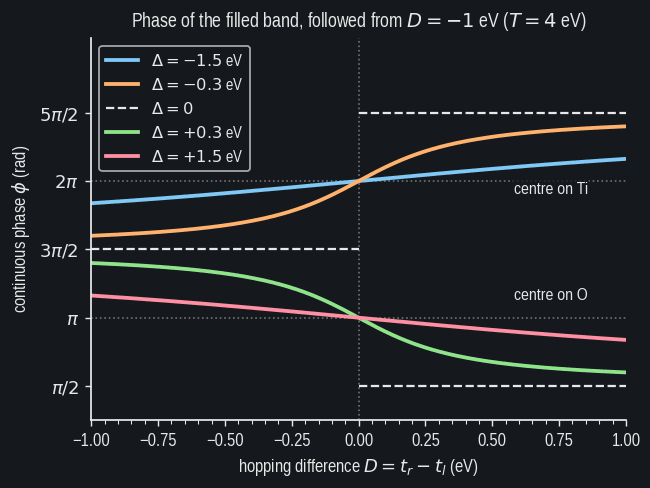

A phase plot like this one is a map of where electrons sit. Here it describes a two-band tight-binding chain of alternating Ti and O, with the atoms held in place while the parameters vary.

**1. Turn height into position.** A rise of $2\pi$ moves the electron centre by one lattice period $a$. The dotted horizontals mark the centre on an O and on the next Ti.

**2. Know the two controls.** $D$ is the hopping from Ti to its right-hand O minus that to its left-hand O. The Ti level lies at $+\Delta$, the O level at $-\Delta$. The smallest gap is $2\sqrt{D^2+\Delta^2}$, so it closes only at $D=\Delta=0$.

**3. Read the steepness.** Near $D=0$, green falls faster than pink. For a small gap, the phase is an angle around the gap closure: $\phi\approx\phi_0-\arctan(D/\Delta)$, where $\phi_0$ is the curve's height at $D=0$, $\pi$ for $\Delta>0$ and $2\pi$ for $\Delta<0$. Test this on green at $D=0.3$ eV, where $D=\Delta$. The formula predicts a drop of $\pi/4$ below the O line, half a tick interval. The curve agrees.

**4. Compare two routes.** Start on the left dashed line, at $D=-1$ eV and $\Delta=0$. You want to reach $D=+1$ eV, again with $\Delta=0$. The straight route hits the gap closure, and there the dashed line breaks. So go around it:

- Raise $\Delta$ to $+0.3$ eV, follow green to the right edge, then return $\Delta$ to zero. You land on the lower dashed line.
- Lower $\Delta$ to $-0.3$ eV, follow orange, then return. You land on the upper one.

Both routes end in the same chain. Measure the distance between the two landing lines and convert it with step 1: the centres differ by exactly one lattice period. Each line is also equally far from the start, so the end phases alone can't select a direction.

**5. Choose the branch by physics.** An ordinary titanate displacement keeps O the lower level, $\Delta>0$. Its phase therefore follows the family that passes through the O line.